\section*{Fractional reaction order of galvanic copper contamination}

\textbf{Lecturer.} A silicon surface sits in dilute HF that contains a little Cu$^{2+}$. Copper ions take electrons from the solid and plate out, and silicon oxidation supplies those electrons. The claim to be derived is that the plating rate varies as a fractional power of the copper concentration $C$, with an exponent between 0 and 1.

\textbf{Student.} One copper ion discharges at a time. Should the rate not be proportional to $C$?

\textbf{Lecturer.} At a fixed electrode potential it is, and that will be one of the premises. At open circuit the potential is an unknown that depends on $C$, and this dependence changes the order. These are the premises.

\begin{enumerate}
\item The silicon surface has one potential $E$, measured against a fixed reference electrode. Both reactions see this same $E$.
\item Silicon oxidation has the partial current density
\begin{equation}
i_{\mathrm{Si}} = i_0\,e^{aE}, \qquad a>0. \label{eq:si}
\end{equation}
\item Copper reduction, $\mathrm{Cu^{2+}}+2e^-\to\mathrm{Cu}$, has the partial current density
\begin{equation}
i_{\mathrm{Cu}} = kC\,e^{-bE}, \qquad b>0. \label{eq:cu}
\end{equation}
Here $C$ is the number of copper ions per volume of solution. At first the concentration at the surface is taken equal to that in the bath.
\item No external current flows, the state is steady, and no other reaction carries current.
\item The positive constants $i_0$, $k$, $a$ and $b$ do not depend on $C$ or on time.
\end{enumerate}

Both current densities are counted as positive magnitudes and refer to the same area, that of the whole wafer surface.

\textbf{Student.} The last convention worries me. What if copper plates on small nuclei while silicon oxidizes beside them?

\textbf{Lecturer.} Charge conservation concerns total currents. Divide each total current by the wafer area, and the fraction of the area on which a reaction runs becomes a factor in $i_0$ or in $k$. Premise 5 then requires these fractions to stay constant during the dip.

\subsection*{The mixed potential}

\textbf{Lecturer.} In the steady state the charge on the solid is constant. Every electron released by silicon is therefore taken up by copper:
\begin{equation}
i_0\,e^{aE_{\mathrm{mix}}} = kC\,e^{-bE_{\mathrm{mix}}}. \label{eq:balance}
\end{equation}

\textbf{Student.} How do you know that this equation has one solution and not several?

\textbf{Lecturer.} Consider the difference $i_0e^{aE}-kCe^{-bE}$. Its derivative, $a i_0e^{aE}+b kCe^{-bE}$, is positive for every $E$. The difference tends to $-\infty$ for $E\to-\infty$ and to $+\infty$ for $E\to+\infty$. A continuous, strictly increasing function with these limits crosses zero once.

To find the crossing, multiply equation \eqref{eq:balance} by $e^{bE_{\mathrm{mix}}}/i_0$, which gives $e^{(a+b)E_{\mathrm{mix}}}=kC/i_0$. The logarithm yields
\begin{equation}
E_{\mathrm{mix}} = \frac{1}{a+b}\,\ln\frac{kC}{i_0}. \label{eq:emix}
\end{equation}
The argument of the logarithm is a ratio of two current densities, so it has no unit. Since $k$ and $i_0$ are independent of $C$,
\begin{equation}
\frac{dE_{\mathrm{mix}}}{d\ln C} = \frac{1}{a+b}. \label{eq:slope}
\end{equation}
More copper in the bath makes the potential more positive.

\subsection*{The deposition current}

\textbf{Lecturer.} The deposition current density $i_{\mathrm{dep}}$ is the copper current at $E_{\mathrm{mix}}$. By equation \eqref{eq:balance} it equals the silicon current there, so we may put \eqref{eq:emix} into \eqref{eq:si}:
\begin{equation}
i_{\mathrm{dep}} = i_0\exp\!\left(\frac{a}{a+b}\ln\frac{kC}{i_0}\right)
= i_0\left(\frac{kC}{i_0}\right)^{p}, \qquad p=\frac{a}{a+b}. \label{eq:idep}
\end{equation}
Because $a$ and $b$ are positive, $0<p<1$. The order in copper is $p$, and plating is sublinear: $i_{\mathrm{dep}}/C$ is proportional to $C^{-(1-p)}$ and falls as $C$ grows.

\textbf{Student.} You used the silicon law to get a copper rate. Show me the same exponent from the copper law, where $C$ stands to the first power.

\textbf{Lecturer.} Take the logarithm of \eqref{eq:cu} at the mixed potential and differentiate, letting $E_{\mathrm{mix}}$ move with $C$:
\begin{equation}
\frac{d\ln i_{\mathrm{dep}}}{d\ln C} = 1 - b\,\frac{dE_{\mathrm{mix}}}{d\ln C}
= 1-\frac{b}{a+b} = \frac{a}{a+b}. \label{eq:order}
\end{equation}
The 1 is the first-order discharge that you had in mind. The second term is the response of the potential: added copper draws electrons from the solid, $E_{\mathrm{mix}}$ rises, and the factor $e^{-bE}$ shrinks.

\textbf{Student.} Then which reaction controls the rate, the silicon or the copper?

\textbf{Lecturer.} Both do, with weights. Equation \eqref{eq:idep} can be written as
\begin{equation}
i_{\mathrm{dep}} = i_0^{\,1-p}\,(kC)^{p}, \label{eq:mean}
\end{equation}
a weighted geometric mean of the two current densities at $E=0$. If $a/b\to\infty$ at fixed $i_0$ and $kC$, then $p\to1$ and $i_{\mathrm{dep}}\to kC$. By \eqref{eq:emix}, $bE_{\mathrm{mix}}=(1-p)\ln(kC/i_0)$ then tends to zero, so the factor $e^{-bE_{\mathrm{mix}}}$ in the copper current tends to 1, and the order is one. If $a/b\to0$, then $p\to0$ and $i_{\mathrm{dep}}\to i_0$. Silicon then supplies a fixed current, and the order is zero.

\textbf{Student.} But $E=0$ is a matter of which reference electrode I pick. Does your mean change when I change the electrode?

\textbf{Lecturer.} Let the new reading be $E'=E-s$ with a constant $s$. Substituting $E=E'+s$ into \eqref{eq:si} and \eqref{eq:cu} replaces $i_0$ by $i_0e^{as}$ and $k$ by $ke^{-bs}$. In \eqref{eq:mean} the extra factor is $e^{as(1-p)-bsp}$. With $1-p=b/(a+b)$ the exponent is $s(ab-ba)/(a+b)=0$, so the deposition current is unchanged. The mixed potential becomes $E_{\mathrm{mix}}-s$, as a change of reference requires.

\textbf{Student.} Can I get $a$ and $b$ from open-circuit data, without passing a current?

\textbf{Lecturer.} Within these premises, yes. Let $\sigma=dE_{\mathrm{mix}}/d\ln C$ be the measured slope of the potential and $p$ the measured order of the deposition rate. Equations \eqref{eq:slope} and \eqref{eq:idep} give
\begin{equation}
a=\frac{p}{\sigma}, \qquad b=\frac{1-p}{\sigma}. \label{eq:ab}
\end{equation}

\subsection*{What a second cathodic reaction does}

\textbf{Student.} Dilute HF contains protons. Suppose some of the electrons go to hydrogen instead of copper. Does the exponent survive?

\textbf{Lecturer.} It changes, and we can say how. Drop the last part of premise 4 and add a hydrogen current density $i_{\mathrm H}=h\,e^{-gE}$, with positive constants $h$ and $g$ that do not depend on $C$. The balance becomes $i_{\mathrm{Si}}=i_{\mathrm{Cu}}+i_{\mathrm H}$. Differentiate it with respect to $\ln C$, again with $\sigma=dE_{\mathrm{mix}}/d\ln C$:
\begin{equation}
a\,i_{\mathrm{Si}}\,\sigma = i_{\mathrm{Cu}}(1-b\sigma) - g\,i_{\mathrm H}\,\sigma .
\end{equation}
Let $f=i_{\mathrm{Cu}}/i_{\mathrm{Si}}$ be the share of the electrons that goes to copper, so that $i_{\mathrm H}/i_{\mathrm{Si}}=1-f$. Division by $i_{\mathrm{Si}}$ and solution for $\sigma$ give
\begin{equation}
\sigma=\frac{f}{a+bf+g(1-f)}, \qquad
\frac{d\ln i_{\mathrm{Cu}}}{d\ln C}=1-b\sigma=\frac{a+g(1-f)}{a+bf+g(1-f)}. \label{eq:hydrogen}
\end{equation}
For $f=1$ this is $a/(a+b)$ again. For $f\to0$ the slope $\sigma$ vanishes and the order becomes one.

\textbf{Student.} So your first-order law comes back when copper is a minor consumer?

\textbf{Lecturer.} Yes. Silicon and hydrogen then fix the potential between them, and copper discharges at a potential that it does not influence. In between, write the order as $1/(1+bf/[a+g(1-f)])$. The fraction $bf/[a+g(1-f)]$ grows with $f$, so the order falls steadily from 1 to $a/(a+b)$ as the copper share rises. The fractional order $a/(a+b)$ thus belongs to the case in which copper takes all the electrons. From here on, premise 4 holds again in full.

\subsection*{Where transport enters}

\textbf{Student.} You also set the surface concentration equal to the bath concentration. Surely that is safest in a very dilute bath, where little copper plates?

\textbf{Lecturer.} Let us test that. Let $C_s$ be the concentration at the surface and $m$ a constant mass-transfer coefficient, so that $m(C-C_s)$ ions arrive per area and time. Each ion takes two electrons of charge magnitude $e$. In the steady state
\begin{equation}
\frac{i_{\mathrm{dep}}}{2e}=m(C-C_s), \qquad i_{\mathrm{lim}}=2emC, \label{eq:lim}
\end{equation}
where $i_{\mathrm{lim}}$ is the current density for $C_s=0$. With $u=i_{\mathrm{dep}}/i_{\mathrm{lim}}$ this says $C_s=C(1-u)$. The kinetic law \eqref{eq:idep} holds with $C_s$ in place of $C$. Dividing it by $i_{\mathrm{lim}}$ gives
\begin{equation}
u=u_0(1-u)^p, \qquad
u_0=\frac{i_0}{2emC}\left(\frac{kC}{i_0}\right)^{p}. \label{eq:u}
\end{equation}
Between $u=0$ and $u=1$ the left side rises from 0 to 1 and the right side falls from $u_0$ to 0, so there is one solution. It is smaller than $u_0$, because $(1-u)^p<1$.

Now look at how $u_0$ depends on concentration: it is proportional to $C^{p-1}$, and $p-1$ is negative. Dilution raises $u_0$.

\textbf{Student.} So dilution pushes the process towards the transport limit, not away from it?

\textbf{Lecturer.} Yes, and the fractional order is the reason. The transport limit falls in proportion to $C$, while the kinetic current falls more slowly, as $C^p$. The two are equal at $u_0=1$, which defines the concentration
\begin{equation}
C^*=\left[\frac{i_0}{2em}\left(\frac{k}{i_0}\right)^{p}\right]^{1/(1-p)}, \qquad
u_0=\left(\frac{C^*}{C}\right)^{1-p}. \label{eq:cstar}
\end{equation}
Operation below the transport limit, in the sense $u_0\ll1$, therefore means $C\gg C^*$.

\textbf{Student.} And what is the order in between?

\textbf{Lecturer.} Differentiate $C=C_s+i_{\mathrm{dep}}/(2em)$ and divide by $C$. The two parts have the weights $1-u$ and $u$:
\begin{equation}
d\ln C=(1-u)\,d\ln C_s+u\,d\ln i_{\mathrm{dep}} .
\end{equation}
The kinetic law gives $d\ln C_s=d\ln i_{\mathrm{dep}}/p$. Hence
\begin{equation}
\frac{d\ln i_{\mathrm{dep}}}{d\ln C}=\frac{p}{1-(1-p)u}. \label{eq:local}
\end{equation}
This is $p$ for $u\to0$ and 1 for $u\to1$.

\subsection*{A numerical illustration}

\textbf{Student.} Put numbers in. How much copper ends up on the wafer?

\textbf{Lecturer.} Take a model bath with $C=$ 10¹⁴ copper ions per cm$^3$ and a dip of 60 s. The kinetic parameters are assumed, so the results belong to the model and not to a measured wafer:
\begin{itemize}
\item $a=$ 15 V$^{-1}$ and $b=$ 25 V$^{-1}$ (assumed);
\item $i_0=$ 10⁻⁹ A/cm$^2$ (assumed);
\item $kC=$ 2 × 10⁻⁸ A/cm$^2$ at the stated concentration (assumed);
\item $m=$ 10⁻³ cm/s (assumed).
\end{itemize}

The order is $p=a/(a+b)=$ 0.375. Equation \eqref{eq:emix} puts the mixed potential at 0.0749 V on the scale of the chosen reference. Equation \eqref{eq:idep} gives $i_{\mathrm{dep}}=$ 3.08 × 10⁻⁹ A/cm$^2$.

\textbf{Student.} Check that against the copper law before you go on.

\textbf{Lecturer.} At that potential $kCe^{-bE}$ is 3.08 × 10⁻⁹ A/cm$^2$, so the currents balance.

Next comes transport. The limiting current density $2emC$ is 3.20 × 10⁻⁸ A/cm$^2$, hence $u_0=$ 0.0960. Equation \eqref{eq:cstar} gives $C^*=$ 2.35 × 10¹² cm$^{-3}$, and the bath lies above it.

The two straight lines cross at $C^*$: the transport limit is the lower one on the dilute side, the kinetic law on the concentrated side. The third curve is the deposition current density from \eqref{eq:u}, which stays below both lines and passes from one to the other as $C$ grows. All three are drawn against the bath concentration, with $a$, $b$, $i_0$ and $m$ held at the listed values and $k$ fixed by the listed $kC$.

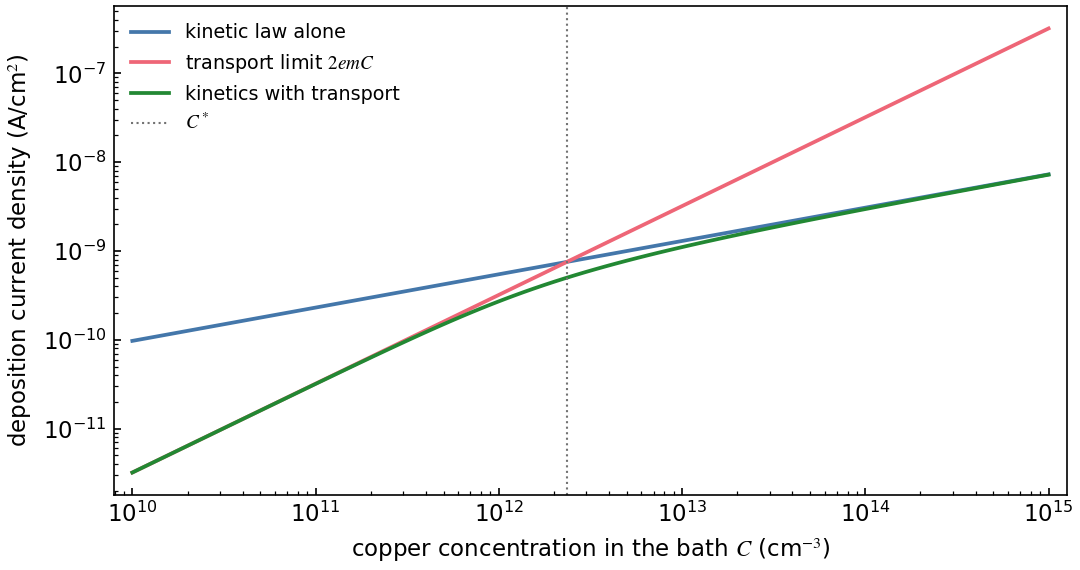

Each copper atom needs two electrons, so the number deposited per area in a time $t$ is
\begin{equation}
N=\frac{i_{\mathrm{dep}}\,t}{2e}. \label{eq:N}
\end{equation}
The kinetic law alone gives $N=$ 5.76 × 10¹¹ cm$^{-2}$. Solving \eqref{eq:u} for $u$ gives 0.0925, and with this transport correction $N=$ 5.55 × 10¹¹ cm$^{-2}$.

\textbf{Student.} And if the bath gets ten times as much copper?

\textbf{Lecturer.} By \eqref{eq:slope} the potential rises by $\ln 10/(a+b)=$ 0.0576 V. The kinetic law multiplies the deposit by $10^p=$ 2.37. With transport included at both concentrations, the factor is 2.44.

\textbf{Student.} That also works against me when I clean up the bath. Removing nine tenths of the copper does not remove nine tenths of the contamination.

\textbf{Lecturer.} Correct. Going back from the richer bath to the first one, the kinetic law leaves the fraction $10^{-p}=$ 0.422 of the deposit, although one tenth of the copper remains in solution. The potential has moved down, and each remaining ion discharges faster than before.